Dear Clara,

The silicon oxidation states in an oxygen-poor interface layer follow from its composition profile once the oxygen atoms are placed at random on the bonds. Here is the calculation as a worked problem, for a layer whose composition reaches SiO$_x$ with $x=$ 0.5.

## Problem

A model interface layer lies between a silicon substrate and a gate oxide. Let $z$ be the distance from the substrate and $x(z)$ the local ratio of oxygen to silicon atoms.

- **Ramp:** for $0\le z\le w$, $x(z)=x_0z/w$, with $w=$ 2 nm and $x_0=$ 0.5.
- **Plateau:** for $w\le z\le w+d$, $x(z)=x_0$, with $d=$ 1 nm.
- **Silicon density:** an assumed constant $n_\mathrm{Si}=$ 4.5 × 10²² cm⁻³ throughout the layer.

Every Si atom has four bonds and every O atom bridges two Si atoms. There are no O–O bonds and no dangling bonds. Oxygen occupies the possible bridges independently, and all four bonds of an atom at $z$ have the occupation probability set by $x(z)$, including at the edges of the layer.

Write Si$^{n+}$ for a Si atom with $n$ oxygen neighbours. The suboxide states are $n=1,2,3$. Find their areal populations $N_n$, in atoms per cm².

## Solution

**1. From composition to bond probability.** Call each connection between two Si atoms a link, whether it is a direct Si–Si bond or an Si–O–Si bridge. Each Si atom has four links and each link is shared by two Si atoms, so $N_\mathrm{Si}$ atoms have $2N_\mathrm{Si}$ links. The $xN_\mathrm{Si}$ oxygen atoms occupy one link each. The probability that a link holds oxygen is therefore

$$p=\frac{xN_\mathrm{Si}}{2N_\mathrm{Si}}=\frac{x}{2},\qquad 0\le x\le 2 .$$

**2. Fraction in each state.** A particular choice of $n$ occupied links out of four has probability $p^n(1-p)^{4-n}$, and there are $\binom4n$ such choices:

$$f_n(p)=\binom4n p^n(1-p)^{4-n}.$$

The mean number of oxygen neighbours is $4p=2x$, as it must be when each O atom has two Si neighbours.

**3. Integration over the profile.** A slice of thickness $dz$ contains $n_\mathrm{Si}\,dz$ silicon atoms per unit area, so

$$N_n=n_\mathrm{Si}\int_0^{w+d} f_n\big(x(z)/2\big)\,dz .$$

Let $p_0=x_0/2=$ 0.250. The plateau contributes $n_\mathrm{Si}\,d\,f_n(p_0)$. On the ramp $p=p_0z/w$, so $dz=(w/p_0)\,dp$, and we need $\int_0^{p_0}f_n\,dp$. Define

$$T_n(p)=\sum_{k=n+1}^{5}\binom5k p^k(1-p)^{5-k}.$$

The derivative of the $k$-th term is $5\,[f_{k-1}(p)-f_k(p)]$, with $f_5=0$. The sum telescopes to $dT_n/dp=5f_n(p)$. Since $T_n(0)=0$, the integral is $T_n(p_0)/5$, and

$$\boxed{N_n=n_\mathrm{Si}\left[d\,f_n(p_0)+\frac{w}{5p_0}\,T_n(p_0)\right]}$$

The bracket is a length, so $N_n$ is a number per area.

**4. Numbers.** For $n=1$, $f_1(p_0)=$ 0.422 and $T_1(p_0)=$ 0.367. The plateau gives a length of 0.422 nm and the ramp 0.588 nm. Their sum is 1.01 nm, or 1.01 × 10⁻⁷ cm. Multiplying by 4.5 × 10²² cm⁻³ gives $N_1=$ 4.54 × 10¹⁵ cm⁻².

The same steps give all five states:

| State | $f_n(p_0)$ | Plateau (cm⁻²) | Ramp (cm⁻²) | $N_n$ (cm⁻²) |
|---|---:|---:|---:|---:|
| Si⁰ | 0.316 | 1.42 × 10¹⁵ | 5.49 × 10¹⁵ | 6.92 × 10¹⁵ |
| Si¹⁺ | 0.422 | 1.90 × 10¹⁵ | 2.64 × 10¹⁵ | 4.54 × 10¹⁵ |
| Si²⁺ | 0.211 | 9.49 × 10¹⁴ | 7.45 × 10¹⁴ | 1.69 × 10¹⁵ |
| Si³⁺ | 0.0469 | 2.11 × 10¹⁴ | 1.12 × 10¹⁴ | 3.23 × 10¹⁴ |
| Si⁴⁺ | 0.00391 | 1.76 × 10¹³ | 7.03 × 10¹² | 2.46 × 10¹³ |

The three suboxide states together hold **6.56 × 10¹⁵ atoms per cm²**.

The plot below shows the local fractions $f_n$ of the three suboxide states across the layer, for $x_0=$ 0.5, $w=$ 2 nm and $d=$ 1 nm. Si$^{1+}$ rises from the very start of the ramp and levels off towards the plateau, while Si$^{2+}$ and Si$^{3+}$ set in more slowly and are still rising at $z=w$. The area under each curve, multiplied by $n_\mathrm{Si}$, is the population $N_n$.

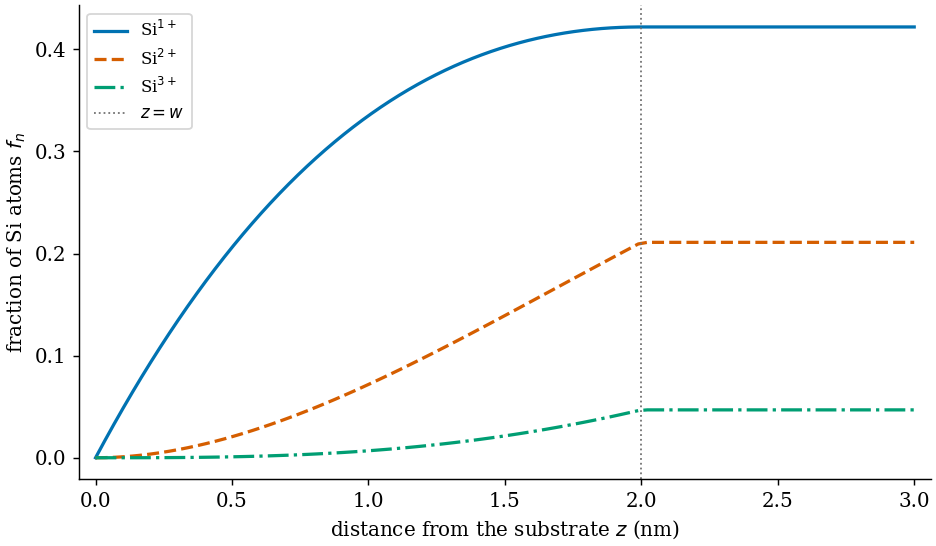

**5. Check by counting oxygen.** The profile contains $N_\mathrm{O}=n_\mathrm{Si}x_0(d+w/2)=$ 4.50 × 10¹⁵ cm⁻² oxygen atoms. Each has two Si neighbours, so $\sum_n nN_n$ must equal $2N_\mathrm{O}$. Both sides are 9.00 × 10¹⁵ cm⁻².

**6. Why the profile matters.** Suppose you spread the same oxygen evenly over the same silicon. The bond probability is then $\bar p=p_0(d+w/2)/(d+w)=$ 0.167 everywhere, and the Si¹⁺ population becomes 5.21 × 10¹⁵ cm⁻², which is 15 % above the value for the actual profile. The sign follows from

$$\frac{d^2f_1}{dp^2}=-24(1-p)(1-2p),$$

which is negative for $p<1/2$. There $f_1$ is concave, so by Jensen's inequality its average over the profile lies below its value at the average $\bar p$. Equal oxygen content thus does not imply equal suboxide populations.

Yours,
Martin